## Optimal strip width in a slotted damascene conductor

### Problem

A copper power strap fills a damascene trench of footprint width $W=$ 40 µm, depth $h=$ 0.8 µm and length $L=$ 1 mm. Oxide slots of width $g=$ 0.5 µm run along its whole length and divide it into $n$ equal strips of width $w$. The outer edges of the two outermost strips coincide with the edges of the footprint, so there are $n-1$ slots.

Polishing leaves the copper surface below the oxide surface. The depth of this recess, averaged across a strip, is the mean dishing $kw$, with an assumed coefficient $k=$ 0.01 (µm of dishing per µm of width). The model takes this law to hold for all strip widths up to $W$, with the recess nowhere reaching the trench floor. The oxide surface stays at height $h$ above the trench floor in every layout. Copper has an assumed uniform resistivity $\rho=$ 0.02 Ω µm, the oxide carries no current, and the strips are joined at both ends by ideal equipotential contacts.

1. Treat $n$ as continuous at fixed $W$. Find the strip width of greatest conductance.
2. Find the best whole number of strips.
3. Find the resistance of that layout and compare it with the undivided line.

### Solution

**Conductance.** Let $d(y)$ be the recess at position $y$ across a strip. It does not vary along the length, so the field is uniform and the conductance of a strip is its copper cross-section divided by $\rho L$. That cross-section is

$$\int_0^w [h-d(y)]\,dy = w(h-kw),$$

because the mean of $d$ is $kw$. The strips conduct in parallel, so

$$G=\frac{A}{\rho L},\qquad A=n\,w\,(h-kw).$$

**Footprint constraint.** The strips and slots fill the footprint:

$$nw+(n-1)g=W \quad\Rightarrow\quad w+g=\frac{P}{n},\qquad P\equiv W+g.$$

Hence $nw=P-ng$ and $h-kw=h+kg-kP/n$. Their product is

$$A(n)=P(h+2kg)-\frac{kP^2}{n}-n\,g\,(h+kg).$$

**Continuous optimum.** The derivatives at fixed $P$ are

$$\frac{dA}{dn}=\frac{kP^2}{n^2}-g(h+kg),\qquad \frac{d^2A}{dn^2}=-\frac{2kP^2}{n^3}<0.$$

The area is therefore strictly concave in $n$, and its stationary point is the maximum. Setting the first derivative to zero gives $(P/n)^2=g^2+gh/k$. Since $P/n=w+g$,

$$\boxed{\,w^*=\sqrt{g^2+\frac{gh}{k}}-g\,}$$

The footprint has dropped out. The number of strips must still be at least one, which requires $w^*\le W$. For a narrower line, $dA/dn<0$ for all $n>1$, and the undivided line is best.

With the data, the two terms under the root are

- $g^2=$ 0.250 µm²
- $gh/k=$ 40 µm²

The root is 6.344 µm, and subtracting $g$ gives

$w^*=$ 5.84 µm, with mean dishing $kw^*=$ 58.4 nm.

This width is less than $W$, so the condition is met. The corresponding continuous strip number is $n^*=P/(w^*+g)=$ 6.38.

**Whole number of strips.** Adding one strip at fixed footprint changes the area by

$$A(n+1)-A(n)=\frac{kP^2}{n(n+1)}-g(h+kg)=g(h+kg)\left[\frac{n^{*2}}{n(n+1)}-1\right].$$

The area thus grows as long as $n(n+1)<n^{*2}$. Here $n^{*2}=$ 40.75, which lies between $5\times 6$ and $6\times 7$. The step from 5 to 6 strips raises the conductance and the step from 6 to 7 lowers it, so $n=6$ is best. The widths follow from $w=P/n-g$:

| $n$ | $w$ (µm) | $kw$ (nm) | $A$ (µm²) |
|---|---|---|---|
| 1 | 40 | 400 | 16.000 |
| 5 | 7.60 | 76 | 27.512 |
| 6 | 6.25 | 62.5 | 27.656 |
| 7 | 5.29 | 52.9 | 27.644 |

**Resistance.** The length is $L=$ 1000 µm. For six strips,

$R_6=\rho L/A(6)=$ (0.02 Ω µm)(1000 µm)/(27.656 µm²) = 0.723 Ω.

For the undivided line, $R_1=\rho L/A(1)=$ 1.25 Ω. The six-strip layout has 1.73 times the conductance of the undivided line, a ratio in which $\rho$ and $L$ cancel.

The five slots reduce the total copper width from 40 µm to 37.5 µm, while the mean copper thickness $h-kw$ rises from 0.400 µm to 0.738 µm. The gain in thickness outweighs the loss in width.

The copper cross-section $A$ with dishing is compared with the cross-section $nwh$ that the same strips would have without it, as a function of $n$ taken as continuous, for $W=$ 40 µm, $h=$ 0.8 µm, $g=$ 0.5 µm and $k=$ 0.01. The gap between the curves is the copper lost to dishing, which shrinks as the strips become narrower, while the fall of the upper curve is the copper given up to slots. Their balance gives $A$ a steep rise from the undivided line, a flat maximum at $n^*=$ 6.38 and a slow decline beyond it.

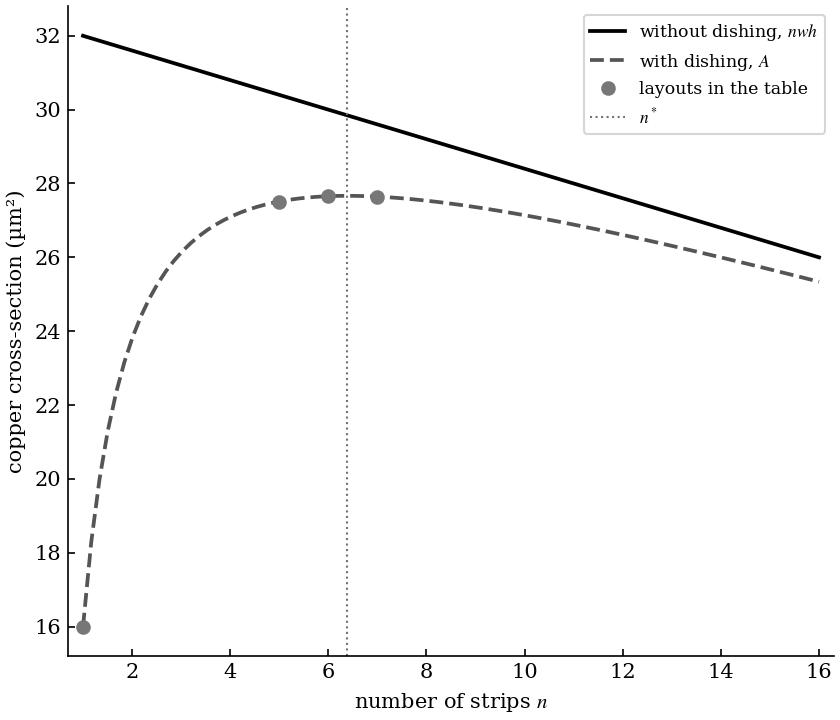

**Answer.** In this model the continuous optimum is $w^*=$ 5.84 µm. The best realizable layout has six strips, each 6.25 µm wide, and a resistance of 0.723 Ω.